# Why does an indenter need several times the yield stress, and how do I get $Y$ from it?

I press a conical tip into a thick metal pad on a chip. The load is 0.001 N, the contact circle has a radius of 500 nm, the cone face makes an angle of 20° with the original surface, and the pad is 10 µm thick. Dividing load by contact area gives a mean pressure $p$, but I want the uniaxial yield stress $Y$. I have met factors $p/Y$ from a "Prandtl punch" and from an "expanding cavity". Where do they come from, and what do they say about my pad?

---

## Answer

The factor $C=p/Y$ is called the constraint factor. The five problems below build it up and then apply it to your pad.

**Conventions and premises.** Tensile stress is positive, and $p$ is a positive compressive pressure. The solid is homogeneous, isotropic and perfectly plastic (no hardening), and loading is quasi-static. $E$ is Young's modulus, $\nu$ Poisson's ratio and $k$ the yield stress in pure shear.

### Problem 1: stress under a flat punch

A long, flat, frictionless punch presses on a rigid-plastic half-space in plane strain. Find the pressure from a stress field at yield.

**Solution.** Put the origin at the right edge of the punch, with $x$ pointing right along the free surface and $y$ down into the solid. Measure $\theta$ from the free surface ($\theta=0$) to the punch face ($\theta=\pi$). In plane strain, yield means that the in-plane principal stresses differ by $2k$.

*Below the free surface*, $0<\theta<\pi/4$. The surface carries no traction and the material is squeezed sideways, so $\sigma_{yy}=0$ and $\sigma_{xx}=-2k$. On the ray $\theta=\pi/4$ this gives
$$\sigma_{rr}=\sigma_{\theta\theta}=-k,\qquad \sigma_{r\theta}=k .$$

*In the fan*, $\pi/4<\theta<3\pi/4$. Try $\sigma_{rr}=\sigma_{\theta\theta}=-q(\theta)$ and $\sigma_{r\theta}=k$. Radial equilibrium holds identically. Equilibrium along $\theta$ reads
$$\frac1r\frac{\partial\sigma_{\theta\theta}}{\partial\theta}+\frac{\partial\sigma_{r\theta}}{\partial r}+\frac{2\sigma_{r\theta}}{r}=0
\quad\Rightarrow\quad q'(\theta)=2k .$$
Across the opening angle $\pi/2$, $q$ therefore rises by $\pi k$, from $k$ to $(1+\pi)k$.

*Below the punch*, $3\pi/4<\theta<\pi$. Without friction, $\sigma_{xx}$ and $\sigma_{yy}$ are principal stresses. Matching to the fan requires
$$\tfrac12(\sigma_{xx}+\sigma_{yy})=-(1+\pi)k,\qquad \tfrac12(\sigma_{xx}-\sigma_{yy})=k .$$
Subtracting gives $\sigma_{yy}=-(2+\pi)k$, so
$$\boxed{p=(2+\pi)k}$$

### Problem 2: the same pressure from energy, and the factor $C$

Check the pressure with a flow mechanism, then express it through $Y$.

**Solution.** Let the punch have width $2b$ and speed $V$. A right-angled triangle below it, with sides $\sqrt2\,b$, moves down rigidly with the punch. On each side, a fan of radius $\sqrt2\,b$ turns the flow, and an outer rigid triangle slides up and out. The speed in the fan and in the outer triangle is $V/\sqrt2$. The power dissipated on one side is the sum of:

- slip between central triangle and fan: $k\cdot\sqrt2\,b\cdot V/\sqrt2=kbV$
- slip along the fan's arc: $k\cdot(\pi/2)\sqrt2\,b\cdot V/\sqrt2=\tfrac{\pi}{2}kbV$
- shear inside the fan, at rate $V/(\sqrt2\,r)$: $\tfrac{\pi}{2}kbV$
- slip along the base of the outer triangle: $kbV$

Two sides give $2(2+\pi)kbV$. Equating this to the punch power $2bVp$ returns $p=(2+\pi)k$. By the upper-bound theorem, the collapse pressure cannot exceed this value. It equals this value if the stress field of Problem 1 can be continued through the rest of the body without violating yield, which is taken as a premise here.

Now relate $k$ to $Y$:

- **Tresca** limits the largest shear stress, which is $Y/2$ in uniaxial tension. So $k=Y/2$ and $C=1+\pi/2=$ 2.57.
- **von Mises** limits the sum of squares of the principal deviatoric stresses. This is $2Y^2/3$ in tension and $2k^2$ in pure shear. So $k=Y/\sqrt3$ and $C=(2+\pi)/\sqrt3=$ 2.97.

### Problem 3: pressure in an expanding spherical cavity

A cavity grows from zero radius in an infinite elastic-plastic solid. Its current radius is $a$, and the plastic zone reaches out to $r=c$. Find the pressure for $Y\ll E$.

**Solution.** Two principal stresses are equal by symmetry, so Tresca and von Mises agree: $\sigma_\theta-\sigma_r=Y$ at yield.

*Elastic region, $r>c$.* The decaying solution of Hooke's law, scaled to reach yield at $r=c$, is
$$u=\frac{(1+\nu)Y}{3E}\frac{c^3}{r^2},\qquad \sigma_r=-\frac{2Y}{3}\frac{c^3}{r^3}.$$

*Plastic region, $a<r<c$.* Equilibrium gives $d\sigma_r/dr=2Y/r$. With $\sigma_r(c)=-2Y/3$,
$$\sigma_r=-\frac{2Y}{3}-2Y\ln\frac cr,\qquad
p=\frac{2Y}{3}\left[1+\ln\frac{c^3}{a^3}\right].$$

*Size of the plastic zone.* Use $c$ as the clock: let $v=dr/dc$ follow a material point, and set $x=r/c$. Plastic strain conserves volume, so volume changes are elastic and follow $\sigma_r+2\sigma_\theta=-6Y\ln(c/r)$. With $\delta=6(1-2\nu)Y/E$ this gives
$$\frac{dv}{dx}+\frac{2v}{x}=-\delta\left(1-\frac vx\right)
\quad\Rightarrow\quad v=A\,x^{\delta-2}-\frac{\delta x}{3-\delta}.$$
At $x=1$ the elastic side supplies $v=\partial u/\partial c=(1+\nu)Y/E$ to first order in $Y/E$. Hence, to the same order, $A=3(1-\nu)Y/E$.

A cavity growing from zero radius has no other length scale, so $a/c$ stays constant and $v=da/dc=a/c$ at the wall. Inserting this,
$$\left(\frac ac\right)^{3-\delta}=\frac{A(3-\delta)}{3}\;\longrightarrow\;\frac{c^3}{a^3}=\frac{E}{3(1-\nu)Y}$$
as $Y/E\to0$. Therefore
$$\boxed{p=\frac{2Y}{3}\left[1+\ln\frac{E}{3(1-\nu)Y}\right]}$$

### Problem 4: from cavity to cone

Replace the cavity by a hemispherical core below a cone (Johnson's model). The core has the contact radius $a$ and carries a hydrostatic pressure, which is identified with the mean contact pressure $p$. Outside it, the field of Problem 3 applies. Take $\nu=1/2$ and no pile-up or sink-in. Find $C$.

**Solution.** With $\beta$ the angle between cone face and original surface, the depth is $a\tan\beta$ and the displaced volume is $\tfrac{\pi}{3}a^3\tan\beta$. When $a$ grows by $da$, the incompressible core must pass on the added volume through its surface:
$$\pi a^2\tan\beta\,da=2\pi a^2\,du
\quad\Rightarrow\quad \frac{du}{dc}=\frac{\tan\beta}{2}\,\frac ac ,$$
where $a/c$ is again constant because a cone has no length scale. For $\nu=1/2$, $\delta=0$ and Problem 3 gives $v=\tfrac32(Y/E)(c/r)^2$. Equating the two at $r=a$,
$$\frac{c^3}{a^3}=\frac{E\tan\beta}{3Y},\qquad
\boxed{C=\frac pY=\frac23\left[1+\ln\frac{E\tan\beta}{3Y}\right]}$$

Setting $\tan\beta=2$ recovers the cavity formula at $\nu=1/2$. The result requires $c>a$, that is $E\tan\beta>3Y$.

Unlike the punch factor, this $C$ depends on elasticity and on the tip angle. It equals the Tresca punch factor at $E\tan\beta/Y=$ 52.2 and the von Mises one at $E\tan\beta/Y=$ 94.8.

The constraint factor $C=p/Y$ is plotted against $E\tan\beta/Y$ on a logarithmic scale, for the cone model with $\nu=1/2$ held fixed; the horizontal lines are the two punch factors. The cone's factor rises along a straight line, crossing first the Tresca and then the von Mises value, and keeps rising beyond both.

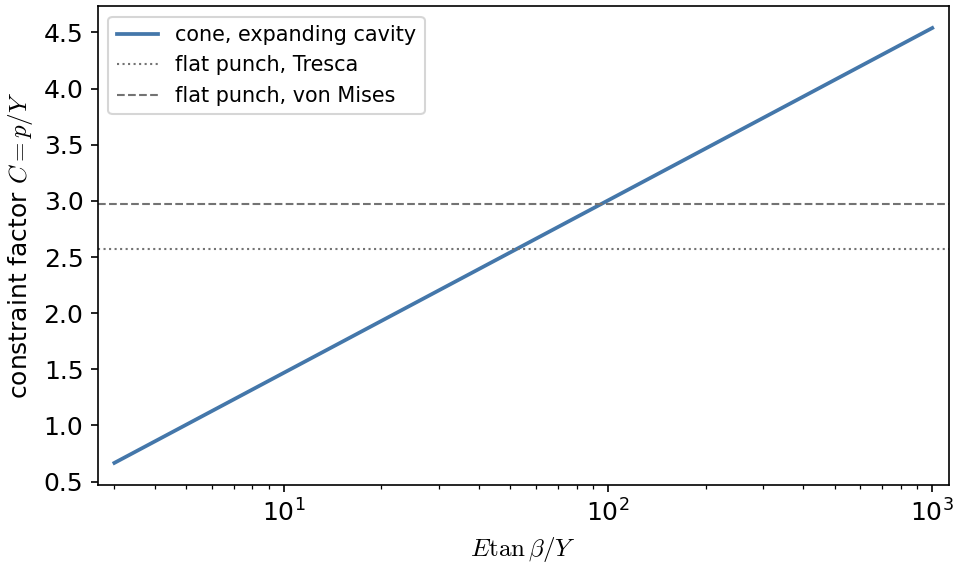

### Problem 5: your pad

Find $Y$ from your reading, treating the pad as a half-space of a model wiring metal with an assumed $E=$ 120 GPa and an assumed $\nu=1/2$.

**Solution.** The mean pressure is
$$p=\frac{\text{load}}{\pi a^2},$$
which is 1.27 GPa.

In the cone formula $Y$ also sits inside the logarithm. Define $B=\tfrac13E\tan\beta$, here 14.6 GPa, and $s=Y/B$. Then
$$s\,(1-\ln s)=\frac{3p}{2B}.$$
The left side has slope $-\ln s>0$ for $0<s<1$ and rises from 0 to 1. The right side is 0.131, so there is one root in this interval: $s=$ 0.0289.

For comparison, the punch factors can be carried over to your circular contact. That is an extra premise, since they were derived for a long flat strip.

| Model | $C=p/Y$ | $Y$ (GPa) |
|---|---|---|
| Flat punch, Tresca | 2.57 | 0.495 |
| Flat punch, von Mises | 2.97 | 0.429 |
| Cone, expanding cavity | 3.03 | 0.420 |

**How much does the assumed $E$ matter?** Differentiate $p=\tfrac23Y[1+\ln(B/Y)]$ at fixed $p$ and $\beta$:
$$\frac{d\ln Y}{d\ln E}=-\frac{1}{\ln(B/Y)} .$$
Here, raising $E$ by one percent lowers the inferred $Y$ by 0.28 percent, to first order.

**Does the plastic zone fit into the pad?** Its radius is $c=a(B/Y)^{1/3}$, or 1.63 µm, which is less than the pad thickness $t$. At depth $t$ on the axis, the model's radial stress has the magnitude $\tfrac23Y(c/t)^3$, which is 0.29 percent of $Y$.

So for your reading the cone model gives $Y=$ 0.420 GPa with a constraint factor of 3.03. This value belongs to the model metal with the assumed elastic constants. With a measured $E$ for your pad, the same equation for $s$ gives the corresponding $Y$, within the premises of Problem 4.